A plate capacitor with blocking contacts gives its film thickness directly: $C_g=\varepsilon A/(4\pi L)$ in Gaussian units, with dielectric constant $\varepsilon$, area $A$ and thickness $L$. If one contact injects carriers freely, the $1/L$ law survives at low frequency, but the capacitance in parallel with the conductance becomes $\tfrac34C_g$, because the carrier current responds with a delay. "Low" means $\omega T\lesssim1$, where $\omega$ is the meter's angular frequency and $T$ the carriers' transit time. Thickness therefore also decides whether the meter setting is suitable. The drawing shows steady carrier positions calculated for trap-free films at 9 V, with constant mobility and no diffusion.

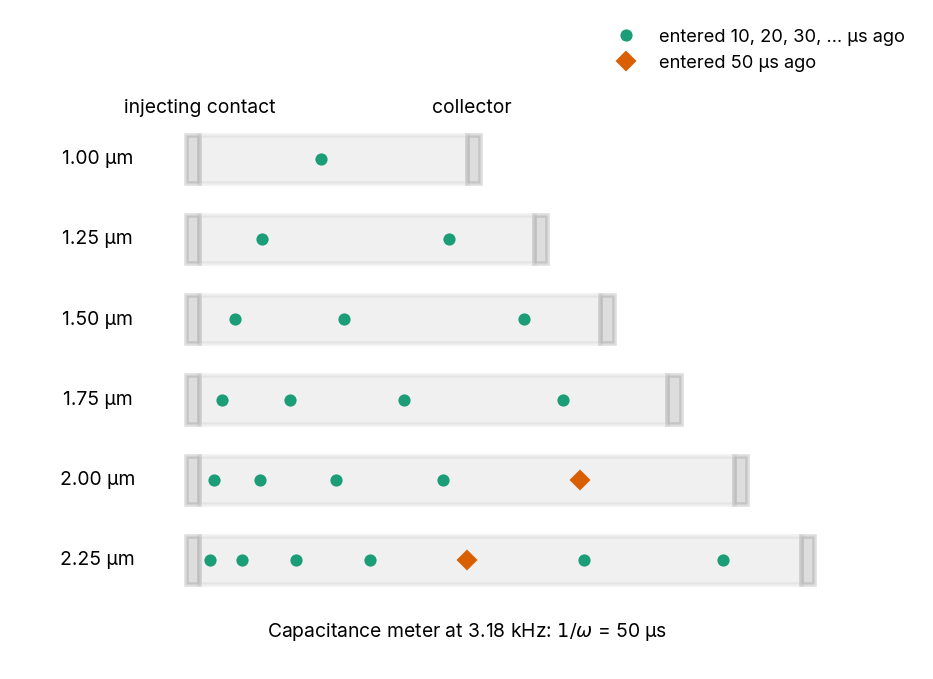

An orange diamond inside a film means that carriers need longer than $1/\omega$ to cross it. For a frequency error below half a percent in the factor ¾, choose a film without one. Among these, take the thickest: the ratio of capacitive to conductive current is about $\omega T/4$, and $T$ grows as $L^2$, so the phase angle is easiest to read there.

If the film must be 2.25 µm thick, its diamond tells you how to change the setting. It lies directly below the inner edge of the top film's collector, so it has travelled 1.00 µm. Each carrier is driven by the charge that entered after it, so its field grows in proportion to its flight time, and its distance as the time squared. Hence

$$T=50\ \text{µs}\times\sqrt{2.25/1.00}=75\ \text{µs},\qquad \omega T=1.5.$$

Lowering the frequency to about 2.1 kHz restores $\omega T=1$. So does raising the bias to 13.5 V, since $T\propto 1/V$. In the plate capacitor, neither change would alter the conversion from capacitance to thickness.

The half percent covers frequency alone. With diffusion and an ohmic injecting contact at 300 K, the factor for the 1.00 µm film is about 0.79, so an absolute thickness needs that correction too.